Solvent permittivity from the osmotic pressure of dilute K₂SO₄

I have four osmotic pressure readings P for K₂SO₄ at T = 298.15 K, taken against pure solvent across a membrane that passes no ions. They are made for this exercise and rounded to 1 Pa (1 mM = 1 mol/m³).

c = 0.25 mM: P = 1843 Pa
c = 0.5 mM: P = 3646 Pa
c = 1 mM: P = 7205 Pa
c = 2 mM: P = 14137 Pa

Each reading has an independent error of zero mean and standard deviation σ = 3 Pa, rounding included. The gauge has an unknown gain g, so apart from these errors P = gΠ. I want g, the solvent's relative permittivity ε, and the true osmotic pressure Π at c₀ = 2 mM.

Forward model

I assume complete dissociation into point ions of charge zᵢe and number density ρᵢ, a uniform dielectric solvent, and the linearised Poisson-Boltzmann equation. Everything I infer belongs to this model. In SI units, with β = 1/(k_B T), I define

ℓ = βe²/(4πε₀ε), κ² = 4πℓ Σρᵢzᵢ².

I charge all ions together by a factor λ running from 0 to 1, which turns κ into λκ. Around ion i the potential obeys ∇²ψ = λ²κ²ψ, with the decaying solution

ψ = λzᵢe exp(−λκr)/(4πε₀εr).

Subtracting the ion's own Coulomb potential and letting r → 0 leaves the cloud's potential, −λ²zᵢeκ/(4πε₀ε). The work of adding zᵢe dλ to every ion at fixed T and volume V gives the excess free energy:

f = βA_ex/V = −ℓκ Σρᵢzᵢ² ∫₀¹ λ² dλ = −κ³/(12π).

If ε is independent of temperature, the excess energy follows as βU/V = β ∂f/∂β = −κ³/(8π). The activity coefficients on the concentration scale and the pressure need no such condition:

ln γᵢ = ∂f/∂ρᵢ = −zᵢ²ℓκ/2,
βΠ = ρ + Σρᵢ ln γᵢ − f = ρ − κ³/(24π),

where ρ = Σρᵢ. For K₂SO₄ with n = N_A c, I have ρ = 3n and κ² = 24πℓn. The osmotic coefficient φ = βΠ/ρ and the mean activity coefficient become

φ − 1 = −κℓ/3, ln γ± = (2 ln γ₊ + ln γ₋)/3 = −κℓ.

Thus φ − 1 = (1/3) ln γ±. This satisfies the Gibbs-Duhem relation d[n(φ − 1)] = n d ln γ±, since both sides equal −(κℓ/2) dn.

Inversion

I set x = √(c/c₀), y = P/(3RTc) and D = 1 − φ(c₀), with R the gas constant. Because κ ∝ √c, the model is a straight line:

y = g − bx, b = gD.

Reading j carries the weight wⱼ = (3RTcⱼ/σ)², the inverse variance of yⱼ. I write W = Σwⱼ, use ⟨ ⟩ for weighted means, and put S = Σwⱼ(xⱼ − ⟨x⟩)². Minimising χ² = Σwⱼ(yⱼ − g + bxⱼ)² gives

b = −Σwⱼ(xⱼ − ⟨x⟩)yⱼ/S, g = ⟨y⟩ + b⟨x⟩.

With ⟨x⟩ = 0.9137, ⟨y⟩ = 0.95582, W = 3.26 × 10⁷ and S = 8.29 × 10⁵, I find b = 0.06176 and g = 1.0123. The minimum is χ² = 1.8 for two degrees of freedom.

The gain cancels in D = b/g = 0.0610. With n₀ = N_A c₀, the relation D² = κ²ℓ²/9 = 8πn₀ℓ³/3 inverts to

ℓ = [3D²/(8πn₀)]^(1/3) = 0.717 nm,
ε = βe²/(4πε₀ℓ) = 78.1.

The screening length at c₀ is then 1/κ = 3.92 nm.

Random errors

Both ⟨y⟩ and b are linear in the data, with variances 1/W and 1/S. Their covariance is proportional to Σwⱼ(xⱼ − ⟨x⟩), which vanishes. Hence σ_g² = 1/W + ⟨x⟩²/S. Differentiating D = b/(⟨y⟩ + b⟨x⟩), I get to first order

δD = [(1 − D⟨x⟩) δb − D δ⟨y⟩]/g,
σ_D² = [(1 − D⟨x⟩)²/S + D²/W]/g².

Since ε ∝ D^(−2/3), an error in D carries through as δε/ε = −(2/3) δD/D. At c₀ the pressure is Π = 3RTc₀(1 − D) and ln γ± = −3D. With one standard deviation each, my results are

g = 1.0123 ± 0.0010
D = 0.0610 ± 0.0010
ε = 78.1 ± 0.9
Π(c₀) = 13.966 ± 0.015 kPa
ln γ±(c₀) = -0.183 ± 0.003

The last reading has a relative error of 0.021 %, yet ε is uncertain by 1.1 %, because ε enters through the deficit D and that deficit has to be separated from the gain.

Systematic errors

Had I trusted the gauge, set g = 1 and used the last reading alone, I would have found D = 0.0495 and ε = 89.8, more than ten standard deviations from the fitted value.

Could the readings themselves have warned me against setting g = 1? I plot them as y against x, at T = 298.15 K and c₀ = 2 mM, with the fitted line, which extrapolates to g = 1.0123 at x = 0, and the line from y = 1 through the last reading. The three more dilute readings all lie above this second line, whose shallower slope gives too small a D and hence too large an ε.

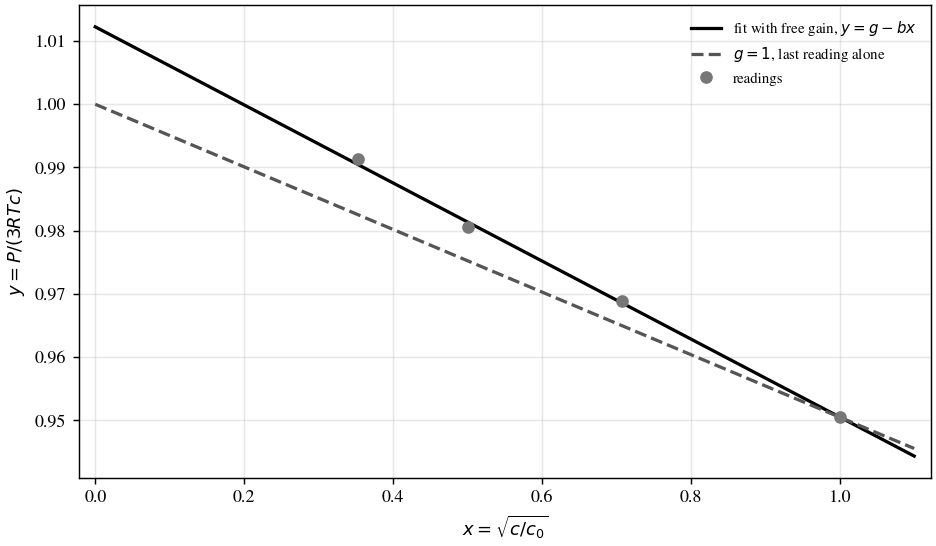

A zero offset P₀ in the gauge adds P₀/(3RTcⱼ) to each yⱼ. I put these increments into the linear formulas for b and ⟨y⟩, and then into δD. An assumed P₀ = 3 Pa gives δD = 0.0010 and δε = −0.89. Being common to all readings, this shift survives averaging over repeated runs.

Finally, suppose every true concentration is 1 + η times its label, as after dilution from one faulty stock. The fit then returns g(1 + η) in place of g and D√(1 + η) in place of D, so the inferred ε is multiplied by (1 + η)^(−1/3). An assumed η = 1 % shifts ε by −0.26. The model remains a straight line in x, so χ² cannot reveal this error, and I need the stock concentration from an independent determination.